YEUNG'S SMALL-WAVEVECTOR LAW FOR CONSERVED COARSENING

1. Statement

A binary alloy of critical composition is quenched into its miscibility gap and unmixes by diffusion into domains of size L(t). Let S(k,t) be the structure factor of its conserved order parameter in d dimensions, with d ≥ 2, and let x = kL. Under the premises of sections 2 to 4, the limit

g(x) = lim S(k,t)/L^d, taken as L → ∞ at fixed x,

obeys

g(x)/x⁴ → A as x → 0, with 0 < A < ∞.   (1)

In the scaling regime this reads

S(k,t) ≈ A L^d (kL)⁴ for kL ≪ 1.   (2)

The order of the limits matters. Fluctuations of the initial state add a constant to S, and thermal noise adds a term in k². At fixed x both vanish relative to L^d as L grows. At fixed L and k → 0 they exceed the fourth-power term.

With L³ proportional to t, equation (2) makes S at a fixed small k grow as L^(d+4), that is, as t^((d+4)/3). In three dimensions, doubling the time multiplies it by 5.04.

2. Conventions and common premises

The order parameter φ(r,t) is the deviation of the composition from its mean, scaled so that the two coexisting phases have φ = −1 and φ = +1. At the critical composition ⟨φ⟩ = 0. The free energy is F[φ], and μ = δF/δφ is an energy per volume. The mobility M is uniform and constant, so that

∂φ/∂t = M∇²μ + η.   (3)

Here η is conserved thermal noise. Fourier amplitudes are φ_k = ∫ φ exp(−ik·r) d^dr over a periodic volume V, which is taken to infinity. The structure factor is S = ⟨|φ_k|²⟩/V, and the noise obeys

⟨η_k(t₁) η_k*(t₂)⟩ = 2M k_BT k² V δ(t₁ − t₂).   (4)

The ensemble is statistically homogeneous and isotropic. Let σ be the interfacial tension. Two scaling premises hold after some time t₀:

L³ = κMσt,   (5)

⟨|μ_k|²⟩/V = σ² L^(d−2) q(kL), with q bounded near zero and q(0) finite.   (6)

In (6) the mean of μ is subtracted, κ and q are dimensionless, and σ/L is the scale of μ. This is the scale that the Gibbs–Thomson relation gives at a slowly moving interface of curvature 1/L.

With noise present, (6) is required of the μ that enters (3). The initial structure factor tends to a finite constant S₀ as k → 0.

3. First derivation: integration over time in Fourier space

The Fourier transform of (3) is dφ_k/dt = −Mk²μ_k + η_k. Its integral from 0 to t is

φ_k(t) = φ_k(0) + N_k(t) − Mk² ∫₀ᵗ μ_k(t′) dt′,   (7)

where N_k is the time integral of η_k. Conservation supplies one factor k in the amplitude, and the pure-gradient current at uniform mobility supplies the second, hence k⁴ in the square.

Call P the part of S that comes from the last term of (7) alone. It contains the two-time spectrum of μ, for which dynamical scaling is assumed:

⟨μ_k(t₁) μ_k*(t₂)⟩/V = σ² (L₁L₂)^((d−2)/2) Q(t₁/t₂; kL₁, kL₂),   (8)

with L₁ = L(t₁) and L₂ = L(t₂). At equal times Q equals q(kL). Put t₁ = ut and t₂ = vt. By (5), L₁ = u^(1/3) L and L₂ = v^(1/3) L. If (8) is used from time zero on, then

P = M²σ² k⁴ t² L^(d−2) J(x),   (9)

J(x) = ∫₀¹∫₀¹ (uv)^((d−2)/6) Q(u/v; xu^(1/3), xv^(1/3)) du dv.   (10)

The Cauchy–Schwarz inequality bounds |Q| by the largest value of q on the interval from 0 to x. The remaining factor in (10) is integrable. If Q tends to a limit Q(u/v) when its last two arguments vanish, dominated convergence therefore gives J(x) → J(0), which is J with this limit in the integrand. The same inequality gives

J(0) ≤ q(0) [∫₀¹ u^((d−2)/6) du]² = 36 q(0)/(d+4)².   (11)

Equation (5) gives Mσt = L³/κ. Inserted in (9), this yields

P = L^d (kL)⁴ J(x)/κ².   (12)

It remains to compare P with S. The quantity ‖X‖ = (⟨|X|²⟩/V)^(1/2) is a norm, so the triangle inequality applies whether or not the terms of (7) are correlated:

|S^(1/2) − P^(1/2)| ≤ S(k,0)^(1/2) + (2M k_BT k² t)^(1/2) + Mk²E.   (13)

The second term on the right follows from (4). The constant E bounds the time integral of ‖μ_k‖ up to t₀, together with the integral over the same interval of the scaling form that replaced it. Both are assumed finite as k → 0.

Divide (13) by L^(d/2) and hold x fixed. The initial term is then of order L^(−d/2). By (5),

2M k_BT k² t = 2k_BT x² L/(κσ),   (14)

so the noise term is of order L^((1−d)/2). The early-time term is of order L^(−2−d/2), because k² = x²/L². All three vanish as L → ∞ for d ≥ 2. Hence g(x) = x⁴ J(x)/κ², and

A = J(0)/κ².   (15)

The coefficient is positive if J(0) > 0. If J(0) were zero, the same steps would give g(x)/x⁴ → 0, a spectrum that vanishes faster than x⁴. Finiteness of the μ spectrum by itself thus gives an upper bound of fourth order, and J(0) > 0 turns the bound into the law.

4. Second derivation: moments of the correlation function in real space

This route follows the equal-time functions

C(r,t) = ⟨φ(R+r,t) φ(R,t)⟩,  H(r,t) = ⟨φ(R+r,t) μ(R,t)⟩.

By homogeneity and isotropy they depend on the distance r alone. Equation (3) and the noise (4) give

∂C/∂t = 2M∇²H − 2M k_BT ∇²δ(r).   (16)

Let m_n = ∫ rⁿ C d^dr. The function H is assumed to decay faster than r^(−d−2), its radial derivative faster than r^(−d−3), and r²H is assumed integrable. Surface terms at infinity then vanish when the Laplacian is moved onto rⁿ.

Zeroth moment. The Laplacian of a constant is zero, so dm₀/dt = 0. Therefore m₀ keeps its initial value S₀.

Second moment. From ∇²r² = 2d,

dm₂/dt = 4dM (h₀ − k_BT), with h₀ = ∫ H d^dr.   (17)

To bound h₀, average over a Gaussian window. Let Φ and U be the integrals of φ and of μ minus its mean, each weighted by exp(−r²/R²), where R is now the window width. Let W be the integral of the squared weight. Integration over the common position gives

⟨ΦU⟩ = W ∫ H(r) exp(−r²/2R²) d^dr.   (18)

The same relation holds for ⟨Φ²⟩ with C, and for ⟨U²⟩ with the correlation function of μ. As R → ∞ the three ratios to W tend to h₀, S₀ and σ²L^(d−2)q(0). The inequality ⟨ΦU⟩² ≤ ⟨Φ²⟩⟨U²⟩ becomes

|h₀| ≤ [S₀ q(0)]^(1/2) σ L^((d−2)/2).   (19)

By (5), the time integral of L^((d−2)/2) is 6tL^((d−2)/2)/(d+4). With Mσt = L³/κ, the h₀ term in (17) changes m₂ by at most a constant times L^((d+4)/2). The noise term changes it by 4dM k_BT t, which is proportional to L³. The interval before t₀ adds a constant.

Now let C approach a scaling function f(y), with y = r/L, in the sense that

∫ (1 + y⁴) |C(yL,t) − f(y)| d^dy → 0 as L → ∞,   (20)

and let ∫ y⁴|f| d^dy be finite. Write f_n = ∫ yⁿ f d^dy. Then f_n is the limit of m_n/L^(d+n), and the results for the two moments give

f₀ = lim S₀/L^d = 0,

f₂ = lim m₂/L^(d+2) = 0.   (21)

The second limit holds because L^((d+4)/2)/L^(d+2) = L^(−d/2) and L³/L^(d+2) = L^(1−d) both vanish for d ≥ 2.

By (20), S/L^d tends to the Fourier transform of f, which is g(x). Expand its cosine in powers of x. For a fixed direction and a random one, cos² of the angle between them averages to 1/d, and cos⁴ averages to 3/[d(d+2)]. Therefore

g(x) = f₀ − x² f₂/(2d) + x⁴ f₄/[8d(d+2)] + o(x⁴).   (22)

The finite fourth absolute moment justifies the remainder. With (21), the first two terms drop out and

A = f₄/[8d(d+2)].   (23)

Since S is never negative, f₄ ≥ 0. The premise f₄ > 0 completes (1).

Comparison of (15) with (23) gives f₄ = 8d(d+2) J(0)/κ². The fourth moment of the domain pattern at one instant thus records the history of the chemical potential.

The fourth moment also ties the law to the growth rate. From ∇²r⁴ = 4(d+2)r²,

dm₄/dt = 8(d+2)M ∫ r²H d^dr.   (24)

The noise term is absent because r² vanishes at r = 0. If m₄ and its time derivative follow the scaling form m₄ = 8d(d+2)A L^(d+4), then (5) and (24) give

∫ r²H d^dr = d(d+4)κσA L^(d+1)/3.   (25)

A positive A therefore requires a positive second moment of H.

5. A correlation function in closed form

The moment rule can be followed on a trial function in three dimensions:

f(y) = (1 − y²/3 + y⁴/60) exp(−y²/4).   (26)

It has f(0) = 1. Its moments f₀ and f₂ vanish, although f itself is not zero: the negative part of f balances the positive part in both integrals. Its Fourier transform is

g(x) = B x⁴ exp(−x²), with B = 32π^(3/2)/15 = 11.9.   (27)

The fourth moment, divided by 8d(d+2) = 120, gives the same B. This value belongs to the trial function and is not used in the next section.

6. Numbers for a model wiring alloy

Consider the interior of a metal line made of a model binary alloy that unmixes at 700 K, with d = 3. The following parameters are assumed: tension σ = 0.2 J/m², mobility M = 10⁻²⁶ m⁵/(J s) and growth constant κ = 0.5. The limiting two-time function is assumed to be

Q = q(0) s^λ,   (28)

where s is the ratio of the earlier time to the later one, q(0) = 1 and λ = 1. This form equals q(0) exp(−λ|ln t₁ − ln t₂|), which is a positive definite kernel and hence an admissible correlation. It is assumed to hold from time zero on and for kL up to 0.2, so that E = 0 in (13).

The two halves of the square in (10) contribute equally. With u = sv in one half, the integral becomes

J(0) = 2q(0) ∫₀¹ v^(4/3) dv ∫₀¹ s^(λ+1/6) ds = 36q(0)/[7(7+6λ)].   (29)

This gives J(0) = 0.396, below the bound 0.735 from (11), and A = 1.58. By (23), the fourth moment of the scaled correlation function is f₄ = 190.

For the initial state, the sites are assumed to be occupied independently with probability 1/2. The volume per site is assumed to be Ω = 0.012 nm³, and the compositions of the coexisting phases are assumed to differ by Δ = 0.9 in atomic fraction. The occupation of one site has variance 1/4, and φ is the composition deviation times 2/Δ. Hence

S₀ = Ω (1/4)(2/Δ)² = Ω/Δ² = 0.0148 nm³.   (30)

At kL = 0.2, the law gives P = A L³(kL)⁴. The direct noise contribution is (14). The relative bound on the amplitude follows from (13):

ε = [S₀^(1/2) + (2k_BT x² L/(κσ))^(1/2)]/P^(1/2).   (31)

For ε < 1, the full structure factor lies between (1−ε)²P and (1+ε)²P. Three stages of the anneal give:

L = 10 nm: t = 1000 s, P = 2.53 nm³, noise term 0.0773 nm³, ε = 0.251.

L = 20 nm: t = 8000 s, P = 20.3 nm³, noise term 0.155 nm³, ε = 0.114.

L = 40 nm: t = 6.40 × 10⁴ s, P = 162 nm³, noise term 0.309 nm³, ε = 0.0532.

The bound tightens as the domains grow, although the noise term itself increases. The fourth-power term increases faster.

The lower end of the fourth-power range follows from setting each added term equal to P. In three dimensions the noise term equals P at

x_n = [2k_BT/(κAσL²)]^(1/2),   (32)

and the initial constant equals P at

x_i = [S₀/(AL³)]^(1/4).   (33)

At L = 10 nm these are x_n = 0.0349 and x_i = 0.0553. At L = 40 nm they are x_n = 0.00874 and x_i = 0.0196. Both limits move towards zero during coarsening, so the range in which the model follows x⁴ widens at its lower end.

The fourth-power term is compared with the noise term and the initial constant, each divided by L³, at L = 10 nm and L = 40 nm, with T = 700 K and the assumed parameters of this section held fixed. On this scale the fourth-power term is the same curve for both domain sizes, whereas the two added terms are lower for the larger domains and cross it at smaller kL.

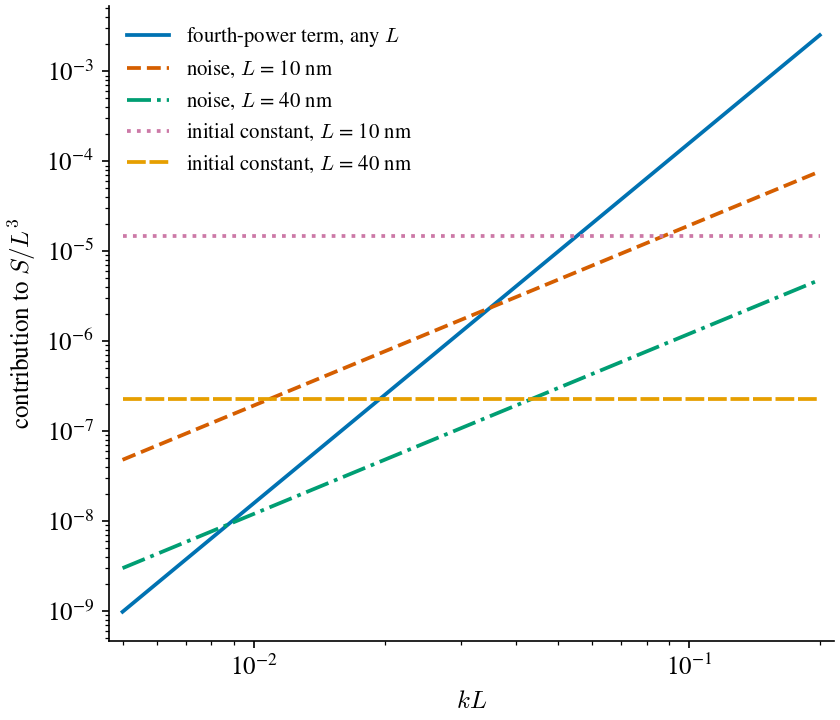

7. What each route assumes

Both routes assume a uniform, constant mobility, a current driven by the gradient of μ, a homogeneous and isotropic ensemble, and d ≥ 2. Both use the growth law (5), the bounded μ spectrum (6), a finite S₀ and a finite contribution from times before t₀.

The first route further assumes dynamical scaling of the two-time spectrum (8), a limit of Q at small arguments, and J(0) > 0. It requires no decay condition on C or H in real space. Its coefficient is an integral over the history of μ.

The second route further assumes the decay of H, the convergence (20), a finite fourth absolute moment of f, and f₄ > 0. It requires no scaling of correlations between different times. Its coefficient is read from the domain pattern at one time.

The uniform mobility enters both routes at the same place: it makes the current a pure gradient. In Fourier space this gives the amplitude a factor k² in place of k. In real space it places the full Laplacian on H, so that, apart from the noise, the second moment of C changes at a rate proportional to h₀.